\section*{Onsager reaction field: the critical temperature and the couplings of a layered ferromagnet}

\subsection*{Model and premises}

Classical spins $\mathbf S_i$ of unit length with $n$ components occupy the sites $\mathbf R_i$ of an infinite Bravais lattice in $d$ dimensions, with the energy
\begin{equation}
H=-\frac12\sum_{i,j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j-\sum_i\mathbf h_i\cdot\mathbf S_i .
\end{equation}
The couplings are translation invariant and of finite range, with $J_{ij}=J_{ji}\ge0$ and $J_{ii}=0$, and the nonzero bonds connect all sites. The fields are energies, and $k$ is Boltzmann's constant. We write $\hat J(\mathbf q)=\sum_jJ_{ij}e^{i\mathbf q\cdot(\mathbf R_j-\mathbf R_i)}$ and denote the average over the Brillouin zone by a bar, so that $\overline{\hat J}=J_{ii}=0$. The susceptibility $\chi(\mathbf q)$ is the linear response of the mean $m_i$ of one spin component to a field $h_i$ of wave vector $\mathbf q$ along the same axis. A free spin has $\chi_0=1/(nkT)$, since each component has the mean square $1/n$.

In the paramagnet at zero field, symmetry makes the mean of $\mathbf S_j$ at fixed $\mathbf S_i$ equal to $\langle\mathbf S_i\cdot\mathbf S_j\rangle\mathbf S_i$. Spin $i$ therefore induces a reaction field $\lambda\mathbf S_i$ on its own site, which follows it in every direction. The first premise of Onsager's approximation is that each spin responds as a free spin to the mean field with this part subtracted:
\begin{equation}\label{eq:cavity}
m_i=\chi_0\Big(h_i+\sum_jJ_{ij}m_j-\lambda m_i\Big),\qquad
\lambda=\sum_jJ_{ij}\langle\mathbf S_i\cdot\mathbf S_j\rangle .
\end{equation}
The second is that the correlations in $\lambda$ follow from the resulting $\chi(\mathbf q)$ by the classical fluctuation-response relation
\begin{equation}\label{eq:fr}
\langle\mathbf S_i\cdot\mathbf S_j\rangle=nkT\;\overline{\chi(\mathbf q)\,e^{i\mathbf q\cdot(\mathbf R_j-\mathbf R_i)}} ,
\end{equation}
with $\chi(\mathbf q)>0$. All results below are those of this approximation, and $T_c$ is the temperature at which its $\chi(0)$ diverges on cooling.

\subsection*{Statements}

\textbf{1. Susceptibility.} For $T>T_c$,
\begin{equation}\label{eq:chi}
\chi(\mathbf q)=\frac{1}{nkT+\lambda-\hat J(\mathbf q)},\qquad nkT\,\overline{\chi}=1 .
\end{equation}
The second relation, the sum rule, expresses the unit length of the spins and fixes $\lambda$.

\textbf{2. Critical temperature.} With $\theta=\hat J(0)/(nk)$,
\begin{equation}\label{eq:Tc}
T_c=\frac{\theta}{W},\qquad W=\overline{\big[1-\hat J(\mathbf q)/\hat J(0)\big]^{-1}}>1 .
\end{equation}
The lattice Green function at the origin, $W$, is infinite for $d\le2$, where $T_c=0$. For a coupling $J$ to $z$ nearest neighbours, $kT_c=zJ/(nW)$, and the cubic lattices have these values:
\begin{center}
\begin{tabular}{lccc}
lattice & $z$ & $W$ & $T_c/\theta$\\ \hline
simple cubic (sc) & 6 & 1.516 & 0.659\\
body-centred (bcc) & 8 & 1.393 & 0.718\\
face-centred (fcc) & 12 & 1.345 & 0.744
\end{tabular}
\end{center}

\textbf{3. Limits.} For $d=3$ and $T\to T_c$ from above, $\chi(0)\propto(T-T_c)^{-\gamma}$ with $\gamma=2$. At high temperature $1/\chi(0)=nk(T-\theta)+O(1/T)$, so that $\theta$ is the Weiss temperature.

\textbf{4. Layered lattice.} Let square layers with nearest-neighbour coupling $J$ be stacked site above site, with coupling $J'=rJ>0$ between adjacent layers. Put $s=1/\chi(0)$ and $\sigma=s/J$. To leading order for $r\ll1$ and $\sigma\ll1$,
\begin{equation}\label{eq:layer}
kT_c=\frac{4\pi J}{nL},\qquad L=\ln\frac{32}{r},\qquad
s=4J'\sinh^2\!\Big[\frac L2\Big(1-\frac{T_c}{T}\Big)\Big].
\end{equation}

\textbf{5. Inversion.} Let $X=\chi(0)/\chi_0$ be the susceptibility in units of the Curie susceptibility at the same temperature, and put $\tau=T_c/T$ and $u=L(1-\tau)$. Under the conditions of statement 4,
\begin{equation}\label{eq:X}
X=\frac{\pi\,e^{L\tau}}{8L\tau\,(1-e^{-u})^2}.
\end{equation}
For given $X$ and $\tau$ this equation has at most one root with $L\tau\ge3$, and the root yields
\begin{equation}\label{eq:inv}
J=\frac{nkT_cL}{4\pi},\qquad r=32e^{-L}.
\end{equation}
Small errors in $X$ and $T_c$ at fixed $T$ produce, to first order,
\begin{equation}\label{eq:err}
\delta\ln J=\frac{\delta\ln X-(B-A)\,\delta\ln T_c}{A},\qquad
\delta\ln r=-\frac LA\big(\delta\ln X-B\,\delta\ln T_c\big),
\end{equation}
where
\begin{equation}\label{eq:AB}
A=L\tau-1-\frac{2u}{e^u-1},\qquad B=L\tau-1+\frac{2L\tau}{e^u-1}.
\end{equation}

\subsection*{The inverse problem}

A model layered ferromagnet has the lattice of statement 4 and an assumed number $n=3$ of spin components. The following data are made for the exercise. Their standard errors are independent, and the set temperatures $T_1$ and $T_2$ are taken as free of error.
\begin{center}
\begin{tabular}{lcc}
quantity & value & standard error\\ \hline
critical temperature $T_c$ & 12.00 K & 0.05 K\\
$X_1$ at $T_1=15.00$ K & 450 & 15\\
$X_2$ at $T_2=13.00$ K & 3900 & 130\\
Weiss temperature $\theta$ & 44 K & 1 K
\end{tabular}
\end{center}
Find $J$ and $J'$ with their errors from $T_c$ and $X_1$, test them against $X_2$ and $\theta$, and compare the precision with that obtained from $T_c$ and $\theta$. The solution follows the proofs.

\subsection*{Proofs}

\textbf{Statement 1.} The Fourier transform of \eqref{eq:cavity} is $[nkT+\lambda-\hat J(\mathbf q)]\,m(\mathbf q)=h(\mathbf q)$, which gives $\chi(\mathbf q)$. Put $\mu=nkT+\lambda$; positivity of $\chi(0)$ requires $\mu>\hat J(0)>0$. Averaging $(\mu-\hat J)\chi=1$ over the zone gives $\mu\overline\chi=1+\overline{\hat J\chi}$. Inserting \eqref{eq:fr} into the definition of $\lambda$ gives $\lambda=nkT\,\overline{\hat J\chi}$. Hence
\begin{equation}
\mu\,\overline\chi=1+\frac{\lambda}{nkT}=\frac{\mu}{nkT},
\end{equation}
and division by $\mu$ leaves the sum rule. By \eqref{eq:fr} with $i=j$ it reads $\langle\mathbf S_i^2\rangle=1$.

\textbf{Statement 2.} With $E(\mathbf q)=\hat J(0)-\hat J(\mathbf q)$ and $s=1/\chi(0)=\mu-\hat J(0)$, the sum rule becomes
\begin{equation}\label{eq:G}
\frac{1}{nkT}=G(s),\qquad G(s)=\overline{\big[s+E(\mathbf q)\big]^{-1}} .
\end{equation}
The function $E=\sum_jJ_{ij}[1-\cos\mathbf q\cdot(\mathbf R_j-\mathbf R_i)]$ is nonnegative, so $G$ falls monotonically from $G(0)=W/\hat J(0)$ to zero as $s$ grows. There is thus one solution $s>0$, and one $\lambda$, for each temperature with $nkT>1/G(0)$. It tends to zero at $nkT_c=1/G(0)$, which is \eqref{eq:Tc}. Since $\overline E=\hat J(0)$ and $1/E$ is strictly convex, Jensen's inequality gives $W>1$.

Because the bonds connect all sites, $E$ vanishes in the zone at the single point $\mathbf q=0$. Near it $E\simeq\sum_\alpha D_\alpha q_\alpha^2$ along principal axes, with all $D_\alpha>0$. This region contributes to $W$ a term proportional to $\int_0q^{d-3}\,dq$, which diverges for $d\le2$ and converges for $d\ge3$.

The particular lattices are treated with two integrals. For $a>|b|$, and for linear functions $P$ and $Q$ that are positive on $[-1,1]$,
\begin{equation}\label{eq:one}
\frac1\pi\int_0^\pi\frac{dx}{a-b\cos x}=\frac1{\sqrt{a^2-b^2}},
\end{equation}
\begin{equation}\label{eq:two}
\frac1\pi\int_0^\pi\frac{dy}{\sqrt{P(\cos y)Q(\cos y)}}=\frac{2}{\pi}\,\frac{K(p)}{\sqrt{P(-1)Q(1)}},\qquad
p=1-\frac{P(1)Q(-1)}{P(-1)Q(1)} .
\end{equation}
Here $K(p)=\int_0^{\pi/2}(1-p\sin^2\phi)^{-1/2}d\phi$ is the complete elliptic integral with parameter $p$, and \eqref{eq:two} follows from the substitution $\tan(y/2)=\sqrt{P(1)/P(-1)}\,\tan\phi$.

Let $x,y,w$ be the components of $\mathbf q$ multiplied by the respective lattice constants. The layered lattice has $E/J=4-2\cos x-2\cos y+2r(1-\cos w)$. Put $\epsilon=\sigma+2r(1-\cos w)$. The average over $x$ leaves \eqref{eq:two} with $P(c)=\epsilon+2-2c$ and $Q(c)=\epsilon+6-2c$, so that
\begin{equation}\label{eq:g}
JG=\frac1\pi\int_0^\pi g(\epsilon)\,dw,\qquad
g(\epsilon)=\frac{2}{\pi(4+\epsilon)}\,K\!\Big(\frac{16}{(4+\epsilon)^2}\Big).
\end{equation}
The simple cubic lattice is the case $r=1$, and $W_{\rm sc}=6JG(0)$.

For the other two lattices let $x,y,w$ be the components of $\mathbf q$ multiplied by half the cube edge, and put $C=\cos w$. By periodicity the zone average equals the average over $[0,\pi]$ in each angle. For bcc, $\hat J/\hat J(0)=C\cos x\cos y$; the average over $x$ is $(1-C^2\cos^2y)^{-1/2}$, and that over $y$ is $(2/\pi)\,K(C^2)$. For fcc, $\hat J/\hat J(0)=(\cos x\cos y+C\cos x+C\cos y)/3$; the average over $x$ is $3/\sqrt{PQ}$ with $P(c)=3-C-(1+C)c$ and $Q(c)=3+C+(1-C)c$. Therefore
\begin{equation}
W_{\rm bcc}=\frac4{\pi^2}\int_0^{\pi/2}K(\cos^2w)\,dw,\qquad
W_{\rm fcc}=\frac3{\pi^2}\int_0^{\pi/2}K\Big(\frac{3+\cos^2w}{4}\Big)dw .
\end{equation}
Numerical integration gives the tabulated values.

\textbf{Statement 3.} By \eqref{eq:G}, $G(0)-G(s)$ is the zone average of $s/[E(E+s)]$. In three dimensions the region outside a fixed neighbourhood of $\mathbf q=0$ contributes $O(s)$. Inside it put $\kappa_\alpha=\sqrt{D_\alpha}\,q_\alpha$. With the cell volume $v$, the leading term for $s\to0$ is
\begin{equation}
\frac1{nk}\Big(\frac1{T_c}-\frac1T\Big)\simeq\frac{v}{2\pi^2\sqrt{D_1D_2D_3}}\int_0^\infty\frac{s\,d\kappa}{\kappa^2+s}
=\frac{v\sqrt s}{4\pi\sqrt{D_1D_2D_3}} .
\end{equation}
The left side is linear in $T-T_c$ near $T_c$, so $s\propto(T-T_c)^2$ and $\gamma=2$.

At high temperature $\mu$ is large, and $\overline{\hat J}=0$ gives $G=1/\mu+\overline{\hat J^2}/\mu^3+O(\mu^{-4})$. Inverting the series yields $\lambda=\overline{\hat J^2}/(nkT)+O(T^{-2})$. Hence $s=nkT+\lambda-\hat J(0)=nk(T-\theta)+O(1/T)$.

\textbf{Statement 4.} For $p\to1$, $K(p)\simeq\frac12\ln[16/(1-p)]$. In \eqref{eq:g}, $1-p\simeq\epsilon/2$, so that $g=(4\pi)^{-1}\ln(32/\epsilon)+O(\epsilon\ln\epsilon)$. Integrating \eqref{eq:one} with respect to $a$, with the constant fixed at large $a$, shows that the average of $\ln(a-b\cos w)$ is $\ln[(a+\sqrt{a^2-b^2})/2]$. For $a=\sigma+2r$ and $b=2r$ the argument of this logarithm is $(\sqrt\sigma+\sqrt{\sigma+4r})^2/4$. Thus
\begin{equation}\label{eq:asym}
\frac{4\pi J}{nkT}=\ln\frac{32}{r}-2\sinh^{-1}\sqrt{\frac{\sigma}{4r}}+O(\eta\ln\eta),\qquad\eta=\sigma+4r .
\end{equation}
We drop the remainder. Setting $\sigma=0$ gives $T_c$. The left side then equals $LT_c/T$, and solving for $\sigma$ gives the last part of \eqref{eq:layer}.

\textbf{Statement 5.} By \eqref{eq:layer}, $nkT/J=4\pi/(L\tau)$ and $\sigma=4r\sinh^2(u/2)=32e^{-L\tau}(1-e^{-u})^2$. Their quotient is $X=nkT/s$, which proves \eqref{eq:X}, and \eqref{eq:inv} is \eqref{eq:layer} rearranged. Logarithmic differentiation of \eqref{eq:X} gives
\begin{equation}\label{eq:dX}
\delta\ln X=A\,\delta\ln L+B\,\delta\ln\tau ,
\end{equation}
with the coefficients \eqref{eq:AB}. Since $u/(e^u-1)<1$ for $u>0$, we have $A>L\tau-3$. For $L\tau\ge3$, $X$ therefore rises monotonically with $L$, and it does so without bound. One root exists in this range if the given $X$ exceeds the value at $L\tau=3$.

At fixed $T$, $\delta\ln\tau=\delta\ln T_c$, so $\delta\ln L=(\delta\ln X-B\,\delta\ln T_c)/A$. By \eqref{eq:inv}, $\delta\ln J=\delta\ln L+\delta\ln T_c$ and $\delta\ln r=-L\,\delta\ln L$. Substitution gives \eqref{eq:err}.

\subsection*{Solution of the inverse problem}

\textbf{Couplings.} At $T_1$ the data give $\tau=0.800$. A root with $L\tau<3$ would have $r>0.75$, contrary to the premise $r\ll1$. At $L\tau=3$, equation \eqref{eq:X} gives $X=9.4$, which is below $X_1$, so the admissible root exists and is unique. Solving numerically and using \eqref{eq:inv}, we find
\begin{equation}
L=11.28,\qquad J/k=32.31\ \mathrm K,\qquad r=4.05 \times 10^{-4},\qquad J'/k=0.0131\ \mathrm K .
\end{equation}
The expansion parameter of \eqref{eq:asym} at $T_1$ is $\eta=0.0047$. Equation \eqref{eq:X} does not contain $n$, so the data determine $r$ and $J/n$, and the assumed $n$ sets the common scale of the model's two couplings.

\textbf{Errors.} At the root $u=2.26$, $A=7.49$ and $B=10.1$. The relative errors of the data are 3.3\% for $X_1$ and 0.42\% for $T_c$. The table lists the shifts \eqref{eq:err} caused by raising one datum by its standard error, with $\delta\ln J'=\delta\ln J+\delta\ln r$. The data errors are independent, so the shifts add in quadrature. All entries are in percent.
\begin{center}
\begin{tabular}{lccc}
 & from $X_1$ & from $T_c$ & standard error\\ \hline
$\delta\ln J$ & $0.44$ & $-0.15$ & $0.47$\\
$\delta\ln r$ & $-5.0$ & $6.4$ & $8.1$\\
$\delta\ln J'$ & $-4.6$ & $6.2$ & $7.7$
\end{tabular}
\end{center}
The inferred couplings of the model are thus
\begin{equation}
J/k=(32.31\pm0.15)\ \mathrm K,\qquad
J'/k=(0.0131\pm0.0010)\ \mathrm K .
\end{equation}
The relative error of $J'$ is more than ten times that of $J$, because $r$ depends exponentially on $L$. The error of $T_c$ reaches $J$ through $B-A=2L/(e^u-1)$, which decays exponentially with $u$, whereas it reaches $r$ through $B$ itself. The covariance of $\ln J$ and $\ln r$ is the sum, over the two data, of the products of their shifts. Division by the two standard errors gives the correlation coefficient $-0.83$, so an overestimate of $J$ tends to accompany an underestimate of $r$.

\textbf{Tests against the unused data.} Equation \eqref{eq:X} with the inferred $L$ predicts $X_2=3720$. Let $A_2=8.15$ and $B_2=24.5$ be the coefficients \eqref{eq:AB} at $T_2$. Eliminating $\delta\ln L$ between the two forms of \eqref{eq:dX} at $T_1$ and $T_2$ gives the error of the prediction,
\begin{equation}
\delta\ln X_2=\frac{A_2}{A}\,\delta\ln X_1+\Big(B_2-\frac{A_2B}{A}\Big)\delta\ln T_c ,
\end{equation}
whose standard value is 6.7\%. Combined in quadrature with the error of the reading, this puts the given $\ln X_2$ at 0.62 standard errors from the prediction.

The plot below shows $X$ from \eqref{eq:X} against $T-T_c$ for $L=11.28$ and $T_c=12.00$ K; the curve passes through $X_1$ by construction and close to the unused $X_2$. For $u\gg1$ it approaches the result $\pi e^{L\tau}/(8L\tau)$ of isolated layers with the same $J$, where $L\tau=4\pi J/(nkT)$. Around $u=1$, at $T-T_c=1.2$ K, it crosses over to the three-dimensional divergence $(T-T_c)^{-2}$, while the susceptibility of isolated layers stays finite at $T_c$.

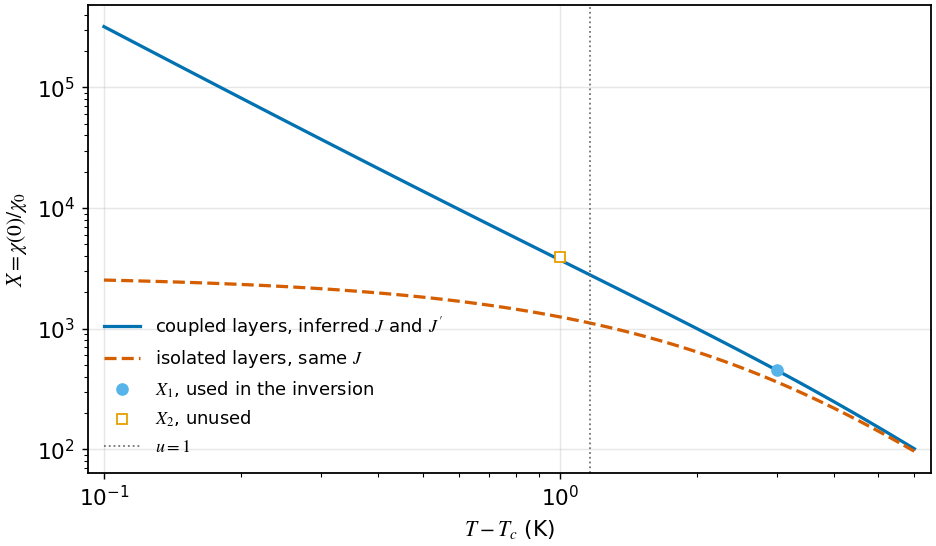

To leading order in $r$, $\hat J(0)=4J$, so the predicted Weiss temperature is $4J/(nk)=(43.1\pm0.2)$ K. The given value lies 0.90 combined standard errors from it. Both unused data agree with the inferred couplings within one standard error.

\textbf{Inversion from the Weiss temperature.} To the same order, \eqref{eq:Tc} and \eqref{eq:layer} give $W=\theta/T_c=L/\pi$. The pair $\theta$, $T_c$ therefore yields
\begin{equation}
r=32\,e^{-\pi\theta/T_c},\qquad\delta\ln r=-L\,(\delta\ln\theta-\delta\ln T_c).
\end{equation}
The data give $L=11.5$ and $r=3.2 \times 10^{-4}$, with a standard error of 0.27 in $\ln r$. This is more than three times the error obtained from $X_1$, although $\theta$ has the smaller relative error. The reason is that a relative error in $\theta$ is multiplied by $L$, and one in $X_1$ by $L/A=1.50$.

\textbf{Effect of the dropped remainder.} Insert the inferred $J$ and $r$ into the full integral \eqref{eq:g}, once with $s=0$ and once with $s=nkT_1/X_1$. Equation \eqref{eq:G} then returns the temperatures $T_c(1+\rho_c)$ and $T_1(1+\rho_1)$, with $\rho_c=8.3 \times 10^{-5}$ and $\rho_1=4.3 \times 10^{-4}$. At the second of these, $X=X_1(1+\rho_1)$. By \eqref{eq:dX}, returning to $T_1$ at fixed couplings raises $\ln X$ by a further $B\rho_1$. The full integral thus exceeds the data by $\rho_c$ in $\ln T_c$ and by $(1+B)\rho_1$ in $\ln X_1$, to first order. Using the negatives of these residuals in \eqref{eq:err} corrects $J$ by $-0.061$\% and $r$ by $0.60$\%. Each correction is less than a fifth of the corresponding standard error.